\section*{Broadside radiation of a dipole on a dielectric half-space}

\subsection*{Problem}

The antenna of a detector for $f = 150$~GHz is a thin, perfectly conducting dipole of length $\ell = 100~\mu\mathrm{m}$, fed at a narrow central gap. It lies along the $x$ axis, centred on the origin, on the surface $z=0$ of a fused-silica substrate. Air, treated as vacuum, fills $z>0$. The substrate is represented by a model dielectric that fills $z<0$ and is linear, isotropic, lossless and nonmagnetic, with an assumed relative permittivity $\varepsilon_r = 3.8$. All numerical results belong to this model. When the dipole is driven with the peak feed current $I_0 = 1$~mA, its current is assumed to be triangular:
\begin{equation}
I(x) = I_0\left(1-\frac{2|x|}{\ell}\right), \qquad |x|\le \frac{\ell}{2}.
\label{eq:current}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the radiation intensities straight into the air ($+z$) and straight into the dielectric ($-z$), the two broadside directions. Find their ratio and evaluate all three quantities.
\item[(b)] Confirm the result by decomposing the current into plane waves.
\item[(c)] Let the antenna receive a plane wave at normal incidence, polarised along $x$, first from the air and then from inside the dielectric. In each case the incident power density is $S_{\mathrm{inc}} = 1~\mathrm{W/m^2}$, measured in the medium from which the wave arrives. Find the open-circuit voltages and the ratio of the powers delivered to a fixed linear load.
\item[(d)] Find the broadside intensities and the two ratios for a lossless model semiconductor with an assumed $\varepsilon_r = 12$.
\item[(e)] Replace the silica half-space by a laterally infinite wafer of the same model dielectric, of thickness $w = 300~\mu\mathrm{m}$, with air behind it. Find the broadside ratio again.
\end{enumerate}

\subsection*{Conventions}

Fields and currents are peak phasors with the time factor $e^{j\omega t}$, where $\omega=2\pi f$, and $I_0$ is real. The index $i$ stands for a (air) or d (dielectric). The refractive indices are $n_{\mathrm a}=1$ and $n_{\mathrm d}=n=\sqrt{\varepsilon_r}$. With $k_0=\omega/c=2\pi/\lambda_0$ and $\eta_0=\mu_0c$, the wavenumber, wavelength and wave impedance of medium $i$ are
\begin{equation}
k_i=n_ik_0, \qquad \lambda_i=\frac{\lambda_0}{n_i}, \qquad \eta_i=\frac{\eta_0}{n_i}.
\end{equation}
A plane wave of amplitude $E$ carries the power density $|E|^2/(2\eta_i)$. The radiation intensity is the power per unit solid angle at a large distance $r$, taken in the medium that contains the observer:
\begin{equation}
U_i=\lim_{r\to\infty} r^2\,\frac{|E|^2}{2\eta_i}.
\label{eq:intensity}
\end{equation}
The data give $n=1.949$, $\lambda_0=1.999$~mm and $\lambda_{\mathrm d}=1.025$~mm, and the impedance of vacuum is $\eta_0=376.7~\Omega$.

\subsection*{Step 1. The dipole in a uniform medium}

Begin without the interface. Seen from a distant point on the $z$ axis, all parts of the wire are at the same distance, so their fields add in phase. The source strength is therefore the current moment
\begin{equation}
M=\int_{-\ell/2}^{\ell/2} I(x)\,dx=I_0\ell_e, \qquad \ell_e=\frac{\ell}{2},
\label{eq:moment}
\end{equation}
where the effective length $\ell_e$ follows from the area of the triangle in Eq.~(\ref{eq:current}). Here $\ell_e=50~\mu\mathrm{m}$ and $M=50~\mathrm{mA}\,\mu\mathrm{m}$.

\begin{quote}
\textbf{Predict.} Move the dipole from unbounded air into unbounded dielectric and keep its current fixed. Does the magnitude of the distant electric field change? Does the intensity?
\end{quote}

The retarded vector potential at the distant point is $A_x=\mu_0Me^{-jk_ir}/(4\pi r)$. The far electric field is $-j\omega$ times the part of the potential transverse to the line of sight, and on the $z$ axis the whole potential is transverse. Hence
\begin{equation}
E_x=-\frac{j\omega\mu_0M}{4\pi r}\,e^{-jk_ir}.
\label{eq:uniform}
\end{equation}
The permittivity appears in the phase and drops out of the magnitude. The intensity does change, because Eq.~(\ref{eq:intensity}) contains $1/\eta_i=n_i/\eta_0$. With $\omega\mu_0=\eta_0k_0$, the broadside intensity in the uniform medium is $n_iU_0$, where
\begin{equation}
U_0=\frac{\eta_0k_0^2M^2}{32\pi^2}=\frac{\eta_0}{8}\left(\frac{M}{\lambda_0}\right)^2
\label{eq:U0}
\end{equation}
is the value in unbounded air. The quotient $M/\lambda_0$ is a current, and $\Omega\,\mathrm{A}^2=\mathrm{W}$, so $U_0$ is a power per steradian:
\begin{equation}
U_0=\frac{376.7~\Omega}{8}\,\bigl(25.02~\mu\mathrm{A}\bigr)^2=29.47~\mathrm{nW/sr}.
\end{equation}

\subsection*{Step 2. Exchange source and observer}

Now restore the interface and replace the wire by the current that it carries. For two currents of the same frequency in the same linear, isotropic surroundings, each producing outgoing waves, the Lorentz reciprocity theorem states
\begin{equation}
\int \mathbf{J}_1\cdot\mathbf{E}_2\,dV=\int \mathbf{J}_2\cdot\mathbf{E}_1\,dV.
\label{eq:lorentz}
\end{equation}
The permittivity may depend on position, so the theorem applies to the two half-spaces. Let $\mathbf{J}_1$ be the antenna current. Its distant field $\mathbf{E}_1$ is the unknown.

\begin{quote}
\textbf{Predict.} Where would you put $\mathbf{J}_2$, and how would you orient it, so that the right side of Eq.~(\ref{eq:lorentz}) picks out the wanted field and the left side becomes a plane-wave problem?
\end{quote}

Take for $\mathbf{J}_2$ a point current element of moment $M_t$, parallel to $x$, at the observation point on the $z$ axis in medium $i$. The right side is then $M_tE_{1x}$.

The wave that this test element sends towards the origin is given by Eq.~(\ref{eq:uniform}) with $M_t$ in place of $M$. As $r\to\infty$ it becomes, over the region of the antenna, a plane wave at normal incidence on the bare interface. Define $\tau_i$ as the total tangential electric field at $z=0$ divided by the incident field there, for a wave arriving from medium $i$. The test field along the wire is then independent of $x$ and equals
\begin{equation}
E_{2x}=-\tau_i\,\frac{j\omega\mu_0M_t}{4\pi r}\,e^{-jk_ir}.
\end{equation}
By Eq.~(\ref{eq:moment}) the left side of Eq.~(\ref{eq:lorentz}) is $ME_{2x}$. Cancelling $M_t$ gives the far field of the antenna:
\begin{equation}
E_{1x}=-\tau_i\,\frac{j\omega\mu_0M}{4\pi r}\,e^{-jk_ir}.
\label{eq:far}
\end{equation}
A test element parallel to $y$ produces no $x$ component along the wire, so $E_{1y}=0$ and Eq.~(\ref{eq:far}) is the whole transverse field. Inserting it in Eq.~(\ref{eq:intensity}) yields
\begin{equation}
U_i=n_i\,|\tau_i|^2\,U_0.
\label{eq:master}
\end{equation}

\subsection*{Step 3. The field at the bare interface}

\begin{quote}
\textbf{Predict.} Two waves of equal electric amplitude strike the interface, one from each side. Which produces the larger field at the surface? Can that field exceed the incident amplitude?
\end{quote}

Let a wave of unit amplitude travel from a medium of index $n_1$ into one of index $n_2$, with reflected amplitude $\rho$ and transmitted amplitude $\tau$. The magnetic field of each wave is its electric field times the local index divided by $\eta_0$, with the opposite sign for the reflected wave. Continuity of the tangential electric and magnetic fields requires
\begin{equation}
1+\rho=\tau, \qquad n_1(1-\rho)=n_2\tau.
\end{equation}
Solving these equations gives the Fresnel coefficients for normal incidence,
\begin{equation}
\rho=\frac{n_1-n_2}{n_1+n_2}, \qquad \tau=\frac{2n_1}{n_1+n_2}.
\end{equation}
The total tangential field is $\tau$ on both sides of the surface, so it makes no difference whether the horizontal current is placed just above or just below $z=0$. For the two directions of arrival,
\begin{equation}
\tau_{\mathrm a}=\frac{2}{1+n}=0.6781, \qquad \tau_{\mathrm d}=\frac{2n}{1+n}=1.322.
\label{eq:taus}
\end{equation}
A wave from the air has $\rho<0$, and its reflection partly cancels it at the surface. A wave from the dielectric has $\rho>0$, and its reflection raises the surface field above the incident amplitude. Energy is conserved in both cases: the transmitted fraction of the power is $(n_2/n_1)\tau^2=4n/(1+n)^2=0.896$ in either direction, and the reflected fraction is $\rho^2=0.104$.

\subsection*{Step 4. The broadside ratio, part (a)}

\begin{quote}
\textbf{Predict.} The interface transmits the same fraction of power in both directions. Does the antenna then radiate equally to both sides? Count the powers of $n$ in Eqs.~(\ref{eq:master}) and (\ref{eq:taus}) before reading on.
\end{quote}

Equation~(\ref{eq:master}) contains the surface field, and $\tau_{\mathrm d}/\tau_{\mathrm a}=n$. Squaring this quotient supplies two powers of $n$, and the wave impedance of the observer's medium supplies a third. The two intensities are
\begin{equation}
U_{\mathrm a}=\frac{4}{(1+n)^2}\,U_0, \qquad U_{\mathrm d}=\frac{4n^3}{(1+n)^2}\,U_0,
\label{eq:both}
\end{equation}
and their ratio is
\begin{equation}
\frac{U_{\mathrm d}}{U_{\mathrm a}}=n^3=\varepsilon_r^{3/2}.
\label{eq:ratio}
\end{equation}
The moment has cancelled, so the ratio is independent of the assumed triangular shape, provided that the current lies in the interface and $M\neq0$. At fixed $\varepsilon_r$ the frequency has cancelled too. Equation~(\ref{eq:ratio}) compares powers per unit solid angle in the far field along the two normals, for a lossless, nonmagnetic half-space.

With the data of the problem,
\begin{equation}
U_{\mathrm a}=(0.6781)^2\times 29.47~\mathrm{nW/sr}=13.55~\mathrm{nW/sr},
\end{equation}
\begin{equation}
U_{\mathrm d}=1.949\times(1.322)^2\times 29.47~\mathrm{nW/sr}=100.4~\mathrm{nW/sr}.
\end{equation}
The ratio is $7.41$, which corresponds to $10\log_{10}(U_{\mathrm d}/U_{\mathrm a})=8.70$~dB. At equal current, the intensity on the air side is below the value $U_0$ for unbounded air. The intensity on the substrate side exceeds even the value $nU_0=57.5$~nW/sr for unbounded dielectric. Setting $n=1$ in Eq.~(\ref{eq:both}) removes the interface and returns $U_0$ on both sides.

\subsection*{Step 5. A second derivation, part (b)}

Regard the wire as a surface current $K(x,y)=I(x)\,\delta(y)$ directed along $x$, and write it as a superposition of sinusoidal sheets:
\begin{equation}
K(x,y)=\int\!\!\int \tilde K(k_x,k_y)\,e^{-j(k_xx+k_yy)}\,\frac{dk_x\,dk_y}{4\pi^2}.
\end{equation}
Each sheet with $\sqrt{k_x^2+k_y^2}<k_0$ launches plane waves with its own transverse wave vector $(k_x,k_y)$ into both media. Broadside radiation comes from the neighbourhood of $k_x=k_y=0$, where $\tilde K(0,0)=M$.

\begin{quote}
\textbf{Predict.} A uniform current sheet lies in the interface. Does it divide its power between dielectric and air in the ratio $n$, $n^2$ or $n^3$?
\end{quote}

The tangential electric field is continuous across a sheet of uniform density $K_0$, so the two outgoing waves have the same amplitude $E_0$. Their magnetic fields are $H_y=E_0/\eta_0$ above the sheet and $H_y=-nE_0/\eta_0$ below it. The jump condition $\hat{\mathbf z}\times(\mathbf H_{\mathrm{above}}-\mathbf H_{\mathrm{below}})=K_0\hat{\mathbf x}$ gives
\begin{equation}
E_0=-\frac{\eta_0K_0}{1+n}, \qquad S_i=\frac{n_i|E_0|^2}{2\eta_0}=\frac{n_i\eta_0|K_0|^2}{2(1+n)^2}.
\end{equation}
The power densities $S_i$ are in the ratio $n$. By Parseval's theorem the powers of the different sheets add, and a small patch $dk_x\,dk_y$ around the origin sends into medium $i$ the power
\begin{equation}
dP_i=\frac{n_i\eta_0M^2}{2(1+n)^2}\,\frac{dk_x\,dk_y}{4\pi^2}.
\label{eq:patch}
\end{equation}

\begin{quote}
\textbf{Predict.} A factor $n^2$ is still missing. Does the same patch of transverse wave vectors fill the same solid angle in both media?
\end{quote}

A wave travelling at the angle $\theta_i$ to the normal has $\sqrt{k_x^2+k_y^2}=k_i\sin\theta_i$. The patch and its solid angle are therefore related by
\begin{equation}
dk_x\,dk_y=k_i^2\cos\theta_i\,d\Omega_i.
\end{equation}
At broadside $\cos\theta_i=1$, and the solid angle in the dielectric is smaller by the factor $n^2$. For example, the waves that fill a cone of half-angle $0.1$~rad in air fill a cone of half-angle $0.0512$~rad in the model silica. The solid angles $2\pi(1-\cos\theta_i)$ of these cones are in the ratio $3.81$, which tends to $n^2=3.8$ as the cones close.

Dividing Eq.~(\ref{eq:patch}) by $d\Omega_i$ gives
\begin{equation}
U_i=\frac{n_i^3\,\eta_0k_0^2M^2}{8\pi^2(1+n)^2}=\frac{4n_i^3}{(1+n)^2}\,U_0,
\end{equation}
which reproduces both intensities of Eq.~(\ref{eq:both}). The waves near the normal carry $n$ times more power into the dielectric, and they carry it in a solid angle $n^2$ times smaller.

\subsection*{Step 6. The antenna as a receiver, part (c)}

Let $E_x$ be the field that the incoming wave produces at the surface with the wire absent. With the wire present and its gap open, a current is induced that vanishes in the gap. The tangential field of the transmitting antenna vanishes on the perfect conductor, so its product with this induced current is zero everywhere. By Eq.~(\ref{eq:lorentz}), the integral of $I(x)$ times the field of the induced current is then zero as well.

Consequently the integral of $I(x)E_x$ equals the integral of $I(x)$ times the total field. The total tangential field vanishes on the metal, and its integral across the gap has the magnitude of the open-circuit voltage $V_i$. Thus
\begin{equation}
|V_i|=\frac{1}{I_0}\left|\int_{-\ell/2}^{\ell/2} I(x)\,E_x\,dx\right|=\ell_e\,\tau_i\,|E_{\mathrm{inc},i}|.
\label{eq:voc}
\end{equation}

\begin{quote}
\textbf{Predict.} The two waves carry equal power densities. Does the load receive $n^3$ times more power from the wave that arrives through the dielectric?
\end{quote}

Equal power densities mean unequal incident amplitudes, since $|E_{\mathrm{inc},i}|=\sqrt{2\eta_0S_{\mathrm{inc}}/n_i}$. The amplitude is $27.4$~V/m in air and $19.7$~V/m in the dielectric. Equation~(\ref{eq:voc}) gives
\begin{equation}
|V_{\mathrm a}|=50~\mu\mathrm{m}\times 0.6781\times 27.45~\mathrm{V/m}=0.931~\mathrm{mV},
\end{equation}
\begin{equation}
|V_{\mathrm d}|=50~\mu\mathrm{m}\times 1.322\times 19.66~\mathrm{V/m}=1.30~\mathrm{mV}.
\end{equation}
By Th\'evenin's theorem, a load $Z_L$ on an antenna of impedance $Z_A$ receives the power $P_{L,i}=|V_i|^2\,\mathrm{Re}\,Z_L/(2|Z_A+Z_L|^2)$. Neither impedance depends on the side from which the wave arrives. For a load with $\mathrm{Re}\,Z_L>0$, therefore,
\begin{equation}
\frac{P_{L,\mathrm d}}{P_{L,\mathrm a}}=\frac{|V_{\mathrm d}|^2}{|V_{\mathrm a}|^2}=\frac{1}{n}\left(\frac{\tau_{\mathrm d}}{\tau_{\mathrm a}}\right)^2=n=1.95.
\label{eq:receive}
\end{equation}
To connect this with the transmitting ratio, square Eq.~(\ref{eq:voc}) and eliminate $\ell_e^2\tau_i^2$ with Eqs.~(\ref{eq:moment}), (\ref{eq:U0}) and (\ref{eq:master}):
\begin{equation}
|V_i|^2=\frac{16\,S_{\mathrm{inc}}}{I_0^2}\,\lambda_i^2\,U_i.
\end{equation}
The received power is proportional to the transmitted intensity times the square of the wavelength in the medium of arrival. That square is $n^2$ times smaller in the dielectric, which reduces the ratio $n^3$ to $n$.

\subsection*{Step 7. A semiconductor substrate, part (d)}

\begin{quote}
\textbf{Predict.} Raise the permittivity at fixed current. Does the ratio grow because $U_{\mathrm d}$ rises, because $U_{\mathrm a}$ falls, or for both reasons?
\end{quote}

In Eq.~(\ref{eq:both}) the factor $4/(1+n)^2$ decreases with $n$. The factor $4n^3/(1+n)^2$ has the positive derivative $4n^2(n+3)/(1+n)^3$. Both changes therefore raise the ratio. At the same frequency and current moment, Eqs.~(\ref{eq:both}), (\ref{eq:ratio}) and (\ref{eq:receive}) give the following values for the two model substrates.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model silica & Model semiconductor \\
\hline
Assumed $\varepsilon_r$ & 3.8 & 12 \\
Index $n$ & 1.95 & 3.46 \\
$U_{\mathrm a}$ (nW/sr) & 13.55 & 5.916 \\
$U_{\mathrm d}$ (nW/sr) & 100.4 & 245.9 \\
$U_{\mathrm d}/U_{\mathrm a}$ & 7.41 & 41.6 \\
$U_{\mathrm d}/U_{\mathrm a}$ (dB) & 8.70 & 16.2 \\
$P_{L,\mathrm d}/P_{L,\mathrm a}$ at equal $S_{\mathrm{inc}}$ & 1.95 & 3.46 \\
\hline
\end{tabular}
\end{center}

\subsection*{Step 8. A wafer with a back face, part (e)}

The model silica now fills $-w<z<0$, and the antenna lies on its front face $z=0$.

\begin{quote}
\textbf{Predict.} Both distant observers are now in air. Can any thickness of the lossless wafer restore the ratio $n^3$?
\end{quote}

The argument of Step 2 still applies. Equation~(\ref{eq:master}) holds with $n_i=1$ on both sides, and $\tau_i$ becomes the field at the front face of the bare wafer per unit incident field.

Let a wave arrive from the front and leave the back face with amplitude $E_b$. Inside the wafer, let $E_+$ and $E_-$ be the amplitudes at the back face of the waves travelling towards and away from that face. Continuity requires $E_++E_-=E_b$ and $n(E_+-E_-)=E_b$. At the front face these waves have acquired the factors $e^{j\psi}$ and $e^{-j\psi}$, where $\psi=nk_0w$. With $H$ counted positive for a wave travelling along $-z$, the fields there are
\begin{equation}
E_f=E_b\left(\cos\psi+\frac{j}{n}\sin\psi\right), \qquad \eta_0H_f=E_b\,(\cos\psi+jn\sin\psi).
\end{equation}
The incident amplitude in the air is $(E_f+\eta_0H_f)/2$, so the transmission coefficient of the wafer is
\begin{equation}
t=\left[\cos\psi+\frac{j}{2}\left(n+\frac{1}{n}\right)\sin\psi\right]^{-1}.
\end{equation}
For arrival from the front, the field at the antenna is $\tau_{\mathrm{front}}=tE_f/E_b$. The bare wafer is symmetric about its midplane, so for arrival from the back it is $\tau_{\mathrm{back}}=t$. Hence
\begin{equation}
\frac{U_{\mathrm{back}}}{U_{\mathrm{front}}}=\left|\frac{E_b}{E_f}\right|^2=\frac{1}{\cos^2\psi+n^{-2}\sin^2\psi}.
\label{eq:wafer}
\end{equation}
For $w=300~\mu\mathrm{m}$ the phase is $\psi=1.838$~rad. The intensities are $U_{\mathrm{back}}=|t|^2U_0=19.9$~nW/sr and $U_{\mathrm{front}}=6.27$~nW/sr, and their ratio is $3.18$.

The denominator of Eq.~(\ref{eq:wafer}) lies between $1/n^2$ and 1 and is periodic in $w$. The ratio reaches its maximum $n^2=3.8$ at $w=\lambda_{\mathrm d}/4=256~\mu\mathrm{m}$ and returns to 1 at $w=\lambda_{\mathrm d}/2=513~\mu\mathrm{m}$. No thickness of this wafer therefore gives the ratio $\varepsilon_r^{3/2}=7.41$ of the half-space, in which the second observer is inside the dielectric and no wave returns from a back face.

Every peak of the wafer's broadside ratio stops at $n^2=3.8$, a factor $n$ below the half-space value $n^3=7.41$. The curve is Eq.~(\ref{eq:wafer}) plotted against the thickness $w$ at fixed $f=150$~GHz and $\varepsilon_r=3.8$, and it falls back to 1 at every multiple of $\lambda_{\mathrm d}/2=513~\mu\mathrm{m}$. The wafer of part (e), marked at $w=300~\mu\mathrm{m}$, lies just beyond the first peak.

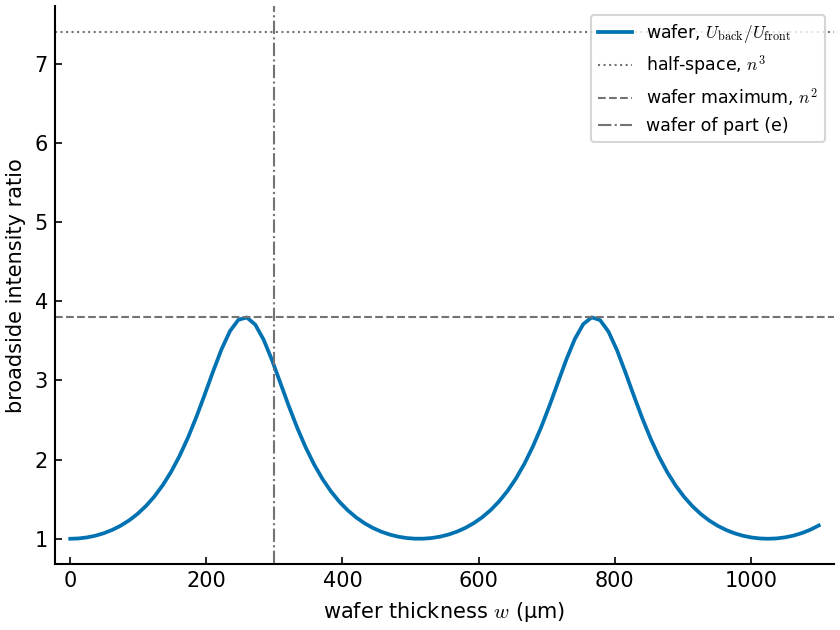

